# How much distance does an empty gap add?

A claim many would make: *if 0.3 nm of vacuum separates a molecular film from a metal, every charge carrier in the film is simply 0.3 nm farther from the mirror.*

The mirror matters because a metal narrows the film's transport gap, the energy needed to create a separate electron and hole. For an ideal metal touching a continuum film of permittivity $\varepsilon$, the change is $-C/(2\varepsilon z)$, with $C=e^2/(4\pi\varepsilon_0)$ and $z$ the carrier's distance from the film's edge. The figure shows what fraction of this survives at less perfect contacts.

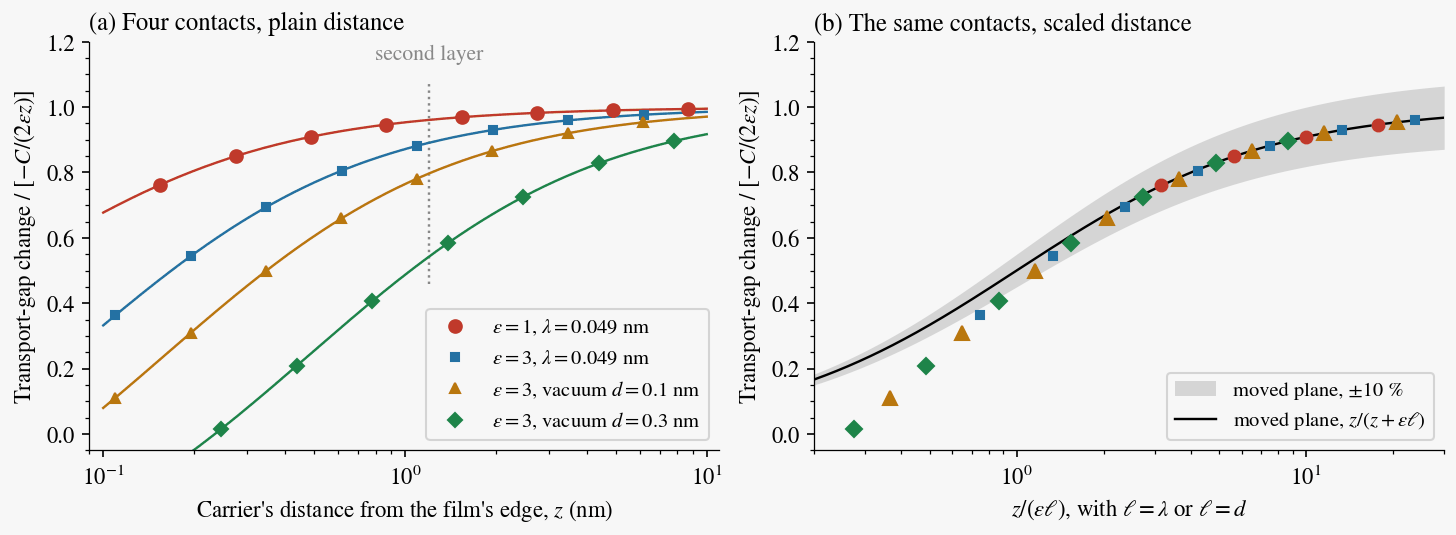

## The test at the dotted line

In the second layer, $z=1.2$ nm, the claim predicts a fraction of $1.2/(1.2+0.3)=0.80$. Follow the dotted line in panel (a) down to the green curve, which belongs to this gap. The curve that does cross near 0.80 has a vacuum gap only a third as wide.

That factor of three is $\varepsilon$. The field in the vacuum is $\varepsilon$ times stronger than in the film beside it, so a thin gap of width $d$ counts as $\varepsilon d$ of film. The corrected estimate, $1.2/(1.2+0.9)=0.57$, lies within about 5% of the green curve.

## Where the corrected formula holds

Panel (b) tests $z/(z+\varepsilon\ell)$, where $\ell$ is either $d$ or the metal's screening length $\lambda$. For the $\varepsilon=3$ contacts, the markers stay inside the ±10% band from $z\approx\varepsilon\ell$ outwards. For the 0.3 nm gap, that means from about 0.9 nm.

Closer in, the gap is no longer thin on the scale of the carrier's field, and the film's vacuum edge repels the carrier. The green curve even passes below zero: there the transport gap widens, which no moved mirror can reproduce.

The $\lambda$ contacts assume a metal with a sharp electron edge. At a real surface electrons spill out, and even the sign of that shift can differ.